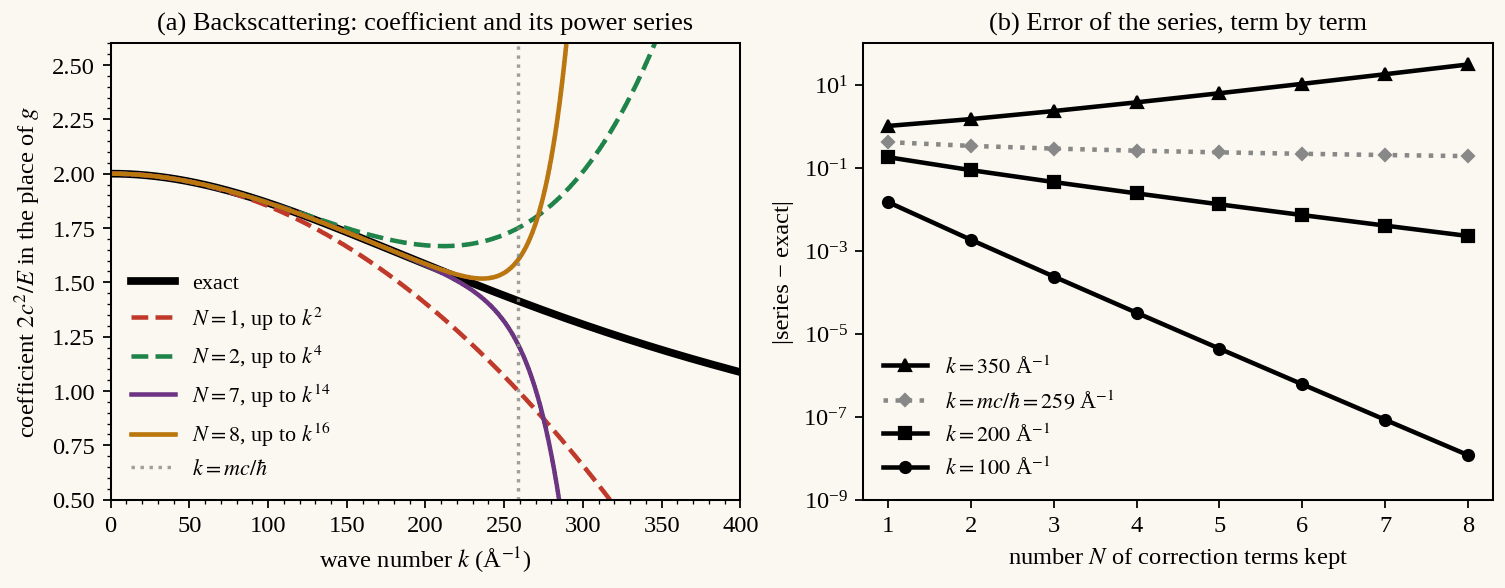

An electron is scattered straight back by a static magnetic field, so its momentum changes from $\mathbf p$ to $-\mathbf p$. To first order in the field, the Dirac equation with minimal coupling, without radiative corrections, gives a pure spin amplitude. Its coefficient, standing where $g$ stands at low speed, is

$$
\frac{2c^2}{E}=\frac{2}{\sqrt{1+x^2}},\qquad x=\frac{\hbar k}{mc}.
$$

Here $k$ is the wave number, $m$ the electron mass, $c$ the speed of light and $E$ the total energy, with $E$ and $c$ on the left in atomic units. The decrease of the black curve in panel (a) is a relativistic factor shared by the spin and orbital couplings; their ratio still corresponds to $g=2$.

The coloured curves are partial sums of the expansion in powers of $x^2$, with $N$ correction terms after the leading 2. Now stay on the dotted line, $k=mc/\hbar$, and go on adding terms beyond the eight shown.

**Roughly how many correction terms are needed to bring the error down to 0.02?**

**A.** About 45

**B.** About 75

**C.** About 800

**D.** No number is enough; the error settles at a nonzero value

---

**Answer: C.**

Start on the dotted line in panel (a). The green curve ($N=2$) and the orange curve ($N=8$) both pass above the black one there. Read the two vertical distances to black and divide the larger by the smaller. The number of terms has been quadrupled, yet the ratio is a little under 2. That suggests an error falling roughly as $1/\sqrt N$.

The series shows why. For large $m$, its $m$th correction has the size

$$
2\,\frac{(2m)!}{4^m(m!)^2}\,x^{2m}\;\approx\;\frac{2}{\sqrt{\pi m}}\,x^{2m},
$$

and its sign alternates. On the dotted line $x=1$, so the power of $x$ drops out and only the slow square root is left. When alternating terms shrink this gradually, the error is about half the first omitted term:

$$
|\text{error}|\approx\frac{1}{\sqrt{\pi(N+1)}}.
$$

For $N=8$ this gives 0.19, which you can compare with the last grey diamond in panel (b). Setting the error to 0.02 gives

$$
N+1\approx\frac{1}{\pi\,(0.02)^2}\approx 796,
$$

or about 800 terms.

**Why A fails.** This is the result of extending the last grey segment in panel (b) as a straight line. On a logarithmic axis, a straight line means that every new term reduces the error by the same factor. The squares and circles come close to this because $x<1$: each step brings in another factor $x^2$, which soon outweighs the slow change of the square root. At $k=200$ Å$^{-1}$ that factor is $(200/259)^2\approx0.60$. At $x=1$ it is exactly 1, and the grey steps keep getting smaller. After 45 terms the error is still about 0.08.

**Why B fails.** This answer assumes an error proportional to $1/N$. Going from $N=2$ to $N=8$ would then bring the curve four times closer to black. The green and orange distances rule that out. After 75 terms the error is still about 0.065.

**Why D fails.** The dotted line does mark the radius of convergence. The square root vanishes at $x=\pm i$, and these imaginary points lie at distance 1 from the origin, although nothing happens to the black curve at $x=1$. Beyond that distance the series diverges, as the rising triangles show. On the boundary itself, however, each point has to be tested separately. At $x=1$ the terms alternate in sign and shrink steadily to zero, so the series converges. Eight diamonds alone could not exclude a plateau; the form of the terms does.

**Using the law once more.** The alternation offers a much cheaper route to the same accuracy. On the dotted line, purple ($N=7$) lies below black and orange ($N=8$) above it. Mark the point halfway between them and see where it falls. The two errors are 0.2023 and 0.1905 in size, with opposite signs, so their average is off by only

$$
\frac{0.2023-0.1905}{2}\approx0.006.
$$

By the square-root law, a single partial sum would need about 9,000 correction terms to do as well. One average of two curves already drawn replaces them, because most of the error at this wave number is an alternating part that neighbouring sums share with opposite sign.